## Nuclear recoil to all orders in $Z\alpha$: three levels and one photon mode

### The general formula

Set $\hbar=c=1$ and $e^2=4\pi\alpha$, with $e>0$. An electron of mass $m$ and charge $-e$ is bound to a spinless point nucleus of charge $Ze$ and mass $M$. For $M\to\infty$ its states obey $H|\nu\rangle=E_\nu|\nu\rangle$, where $H=\boldsymbol\alpha\cdot\mathbf p+\beta m+V$ and $V=-Z\alpha/r$. To first order in $1/M$, and to zeroth order in $\alpha$ at fixed $Z\alpha$, the Braun–Shabaev formula gives the shift of level $a$ as

$$
\delta E=\frac{i}{2\pi M}\int d\omega\,\langle a|[\mathbf p-\mathbf D(\omega)]\cdot G(\omega+E_a)\,[\mathbf p-\mathbf D(\omega)]|a\rangle . \tag{1}
$$

Here $G(\omega)=[\omega-H(1-i0)]^{-1}$, the integral runs over the real axis between symmetric limits, and $\mathbf D$ contains the transverse photon propagator:

$$
D_i(\omega)=-4\pi Z\alpha\sum_l\alpha_l\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf r}\,\frac{\delta_{li}-q_lq_i/q^2}{\omega^2-q^2+i0}. \tag{2}
$$

### The model

Keep one Cartesian component, one photon mode and three electron levels, $E_-<0<E_a<E_+$. Define the gaps $\Delta_+=E_+-E_a$ and $\Delta_-=E_a-E_-$.

The mode is a standing wave of frequency $k$ that carries no momentum. It is an oscillator with coordinate $X=(b+b^\dagger)/\sqrt{2k}$ and conjugate momentum $\Pi$, and its vector potential at the nucleus is $uX$. The current $j$ stands for the Dirac matrix times the mode function, normalised to one at the nucleus.

Let $a$ be even under parity, and let the levels $\pm$ and the operators $p$ and $j$ be odd. The nonzero matrix elements, taken real, are then $p_\pm=\langle\pm|p|a\rangle$ and $j_\pm=\langle\pm|j|a\rangle$. These elements and the energies may depend on $Z\alpha$ in any way.

With fermion operators $c_\nu$, the electron field has momentum $P=\sum p_{\nu\nu'}c_\nu^\dagger c_{\nu'}$ and current $J=\sum j_{\nu\nu'}c_\nu^\dagger c_{\nu'}$. In the rest frame of the ion the nucleus has canonical momentum $-P$ and kinetic momentum $-P-ZeuX$. The model Hamiltonian is therefore

$$
\mathcal H=\sum_\nu E_\nu c_\nu^\dagger c_\nu+\tfrac12(\Pi^2+k^2X^2)+euXJ+\frac{(P+ZeuX)^2}{2M}. \tag{3}
$$

It conserves the fermion number. The vacuum is the lowest state with one fermion, which fills the negative level, and the ion is the lowest state with two. The energy of level $a$ is the difference of their energies, and $\delta E$ is the change of this difference from its value at $M=\infty$.

In the ion sector, take as basis the occupied pairs $(a,-)$, $(+,-)$, $(+,a)$. The electronic energy, counted from the first of them, and the momentum are

$$
H_{\rm el}=\begin{pmatrix}0&0&0\\0&\Delta_+&0\\0&0&\Delta_++\Delta_-\end{pmatrix},\qquad
P=\begin{pmatrix}0&p_+&0\\p_+&0&p_-\\0&p_-&0\end{pmatrix},
$$

and $J$ has the form of $P$ with $j_\pm$ in place of $p_\pm$. In the vacuum sector, the basis $(-)$, $(a)$, $(+)$ gives the same matrices with the subscripts $+$ and $-$ exchanged. Below, the upper subscript belongs to the ion and the lower one to the vacuum.

### Solution from the Hamiltonian

To first order in $1/M$, each sector shifts by $\langle(P+ZeuX)^2\rangle/2M$, averaged in its ground state at $M=\infty$. We then let $e\to0$ at fixed $Ze^2$. This requires $\langle P^2\rangle$ to order $e^0$, $\langle PX\rangle$ to order $e$ and $\langle X^2\rangle$ to order $e^2$. Since the Hamiltonian is unchanged under $e\to-e$, $X\to-X$, the next terms are smaller by a factor of order $e^2$.

Write $|i;N\rangle$ for electronic configuration $i=0,1,2$ with $N$ photons. Perturbation theory in $euXJ$ gives the ground state and its energy:

$$
|\Psi\rangle=|0;0\rangle-\frac{eu\,j_\pm}{\sqrt{2k}\,(\Delta_\pm+k)}\,|1;1\rangle+O(e^2),
$$

$$
\mathcal E=\frac k2-\frac{e^2u^2j_\pm^2}{2k(\Delta_\pm+k)}+O(e^4).
$$

Introduce a transverse momentum and a retardation factor,

$$
d_\pm=\frac{Ze^2u^2j_\pm}{k^2},\qquad s_\pm=\frac{k}{k+\Delta_\pm}.
$$

The state $|\Psi\rangle$ yields $\langle P^2\rangle=p_\pm^2$ and $2Zeu\langle PX\rangle=-2s_\pm p_\pm d_\pm$. The Hellmann–Feynman theorem gives $\langle X^2\rangle=k^{-1}\partial\mathcal E/\partial k$ at fixed $u$ and $j_\pm$, so that

$$
Z^2e^2u^2\langle X^2\rangle=\frac{Z^2e^2u^2}{2k}+\tfrac12s_\pm(1+s_\pm)\,d_\pm^2 .
$$

The first term is the same in both sectors and cancels in their difference. What remains is

$$
\delta E=\frac{F_+-F_-}{2M},\qquad
F_\pm=p_\pm^2-2s_\pm p_\pm d_\pm+\tfrac12s_\pm(1+s_\pm)\,d_\pm^2 . \tag{4}
$$

The three terms of $F_\pm$ are the Coulomb, one-transverse-photon and two-transverse-photon contributions. No expansion in $Z\alpha$ has been made.

### Solution from the frequency integral

Replacing the mode integral in (2) by the single mode, with $4\pi Z\alpha=Ze^2$, gives

$$
D(\omega)=\frac{Ze^2u^2\,j}{k^2-\omega^2-i0},\qquad
D_\pm(\omega)=\langle\pm|D(\omega)|a\rangle=\frac{d_\pm k^2}{k^2-\omega^2-i0}.
$$

Formula (1) then has two intermediate states:

$$
\delta E=\frac{i}{2\pi M}\int d\omega\left\{\frac{[p_+-D_+(\omega)]^2}{\omega-\Delta_++i0}+\frac{[p_--D_-(\omega)]^2}{\omega+\Delta_--i0}\right\}.
$$

All poles lie in the second and fourth quadrants, so the contour can be rotated to $\omega=iy$. The integrand falls as $1/\omega$, and the two arcs at infinity cancel for symmetric limits. The part odd in $y$ drops out, leaving

$$
\delta E=\frac1{2M}\sum_\pm(\pm)\int_{-\infty}^{\infty}\frac{dy}{\pi}\,\frac{\Delta_\pm}{\Delta_\pm^2+y^2}\left(p_\pm-\frac{d_\pm k^2}{k^2+y^2}\right)^2. \tag{5}
$$

The residues at $y=i\Delta$ and $y=ik$ give, with $s=k/(k+\Delta)$,

$$
\int_{-\infty}^{\infty}\frac{dy}{\pi}\,\frac{\Delta}{\Delta^2+y^2}\left(\frac{k^2}{k^2+y^2}\right)^{r}=
\begin{cases}1,&r=0,\\ s,&r=1,\\ \tfrac12s(1+s),&r=2.\end{cases}
$$

Thus (5) equals (4) term by term. The negative-energy pole of $G$ supplies the subtracted vacuum shift: an electron in level $a$ blocks the vacuum transition from $-$ to $a$.

Completing the square gives $F_\pm=(p_\pm-s_\pm d_\pm)^2+\tfrac12s_\pm(1-s_\pm)d_\pm^2$, which is non-negative because $0<s_\pm<1$. The positive level therefore raises the energy and the negative level lowers it. For $\Delta_\pm/k\to0$ at fixed $d_\pm$, retardation disappears and $F_\pm\to(p_\pm-d_\pm)^2$.

### The Coulomb part

In the model $\langle a|p^2|a\rangle=p_+^2+p_-^2$, so the Coulomb part of (4) is

$$
\delta E_C=\frac{p_+^2-p_-^2}{2M}=\frac{\langle a|p^2|a\rangle}{2M}-\frac{p_-^2}{M}. \tag{6}
$$

For the full Dirac spectrum, set $\mathbf D=0$ in (1). Each level contributes through

$$
\frac{i}{2\pi}\int\frac{d\omega}{\omega+E_a-E_\nu(1-i0)}=\tfrac12\,\mathrm{sgn}\,E_\nu ,
$$

and completeness gives

$$
\delta E_C=\frac{\langle a|\mathbf p^2|a\rangle}{2M}-\frac SM,\qquad S=\sum_{E_\nu<0}|\langle\nu|\mathbf p|a\rangle|^2. \tag{7}
$$

This is (6) with the negative continuum in place of the single level.

To evaluate $S$ for an $n$S state at leading order in $Z\alpha$, use $(E_a-E_\nu)\langle\nu|\mathbf p|a\rangle=\langle\nu|[\mathbf p,V]|a\rangle$. Put $E_a=m$, and take free waves of momentum $q$ and energy $-\varepsilon$, with $\varepsilon=\sqrt{q^2+m^2}$. Replace the bound state by a spinor at rest times $\phi(0)$, where $|\phi(0)|^2=(Z\alpha m)^3/\pi n^3$.

The Fourier transform of $[\mathbf p,V]$ has magnitude $4\pi Z\alpha/q$, and the spinor at rest has negative-energy weight $(\varepsilon-m)/2\varepsilon$. Hence

$$
S=4(Z\alpha)^2|\phi(0)|^2\int_0^\infty\frac{(\varepsilon-m)\,dq}{\varepsilon(\varepsilon+m)^2}.
$$

The substitution $t=q/(\varepsilon+m)$ turns the integral into $m^{-1}\int_0^1t^2\,dt=1/3m$, so

$$
-\frac SM=-\frac43\,\frac{(Z\alpha)^5m^2}{\pi Mn^3}. \tag{8}
$$

### Numbers for the 1s state of Sn⁴⁹⁺

Take $Z$ = 50 and $M$ = 120 amu, so that $Z\alpha$ = 0.3649 and $\gamma=\sqrt{1-(Z\alpha)^2}$ = 0.9311. For $E_a$ and $E_+$ use the Dirac $1s$ and $2p_{1/2}$ energies, $\gamma m$ and $m\sqrt{(1+\gamma)/2}$. The other parameters are assumed:

$$
\frac{E_-}{m}=-2,\quad \frac{k}{Z\alpha\,m}=1,\quad \frac{p_+}{Z\alpha\,m}=1,\quad \frac{j_+}{Z\alpha}=1,\quad j_-=1,\quad \frac{4\pi u^2}{k^3}=1,\quad p_-=\sqrt S,
$$

with $S$ from (8) at $n=1$. The shifts below are therefore those of the model.

These choices give $d_\pm=(Z\alpha)^2m\,j_\pm$, $s_+$ = 0.876 and $s_-$ = 0.111. The terms of (4) are as follows, in meV.

| Term | Level $+$ | Level $-$ | Sum |
|---|---|---|---|
| Coulomb | 155.50 | -3.21 | 152.29 |
| One transverse photon | -36.28 | 1.80 | -34.47 |
| Two transverse photons | 2.27 | -1.27 | 0.99 |
| Total | 121.49 | -2.67 | 118.81 |

By (6), the Coulomb sum consists of $\langle p^2\rangle/2M$ = 158.70 meV and $-p_-^2/M$ = -6.41 meV. The latter equals the leading term (8) by the choice of $p_-$. Setting $s_\pm=1$ would give a total of 109.24 meV, so retardation contributes 9.57 meV.

The mode frequency $k$ is varied in the figure at fixed energies, $p_\pm$ and $d_\pm$, with a vertical line at the value used in the table. The shift (4) starts from the Coulomb sum of 152.29 meV at small $k$, drops as $k$ passes $\Delta_+$ = 0.0516 $m$, and approaches the unretarded value of 109.24 meV only well above $\Delta_-$ = 2.93 $m$. Without the two-photon term it would instead rise again around $k=\Delta_-$, where the one-photon contribution of the negative level sets in.

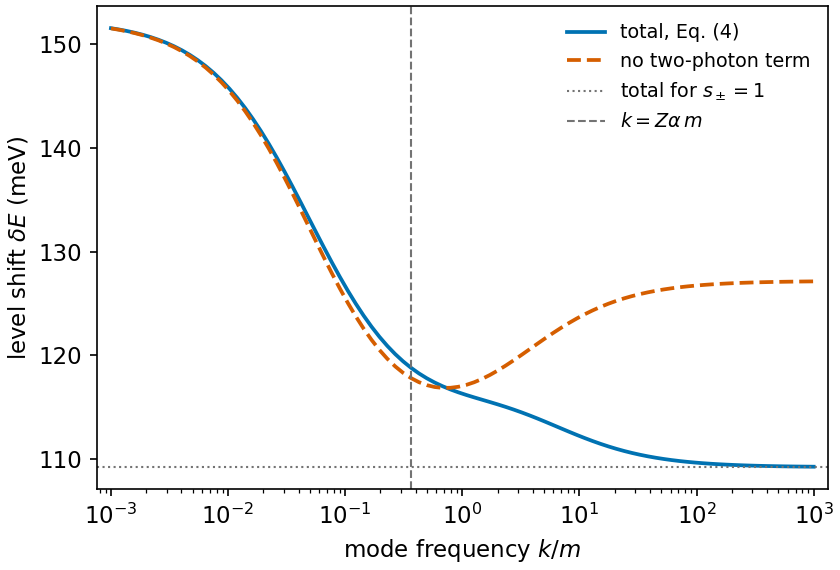

Numerical diagonalisation of (3) in both sectors, with up to five photons, $e^2=4\pi\alpha$ and finite $M$, gives $\delta E$ = 118.77 meV. Its relative deviation from (4) is −3.4 × 10⁻⁴. At fixed levels, matrix elements and mode, the replacement $e^2\to e^2/4$, $Z\to4Z$, $M\to16M$ leaves $M\,\delta E$ in (4) unchanged and moves the model towards the limit in which (1) is stated. The relative deviation then becomes −8.5 × 10⁻⁵, about a quarter of its former value.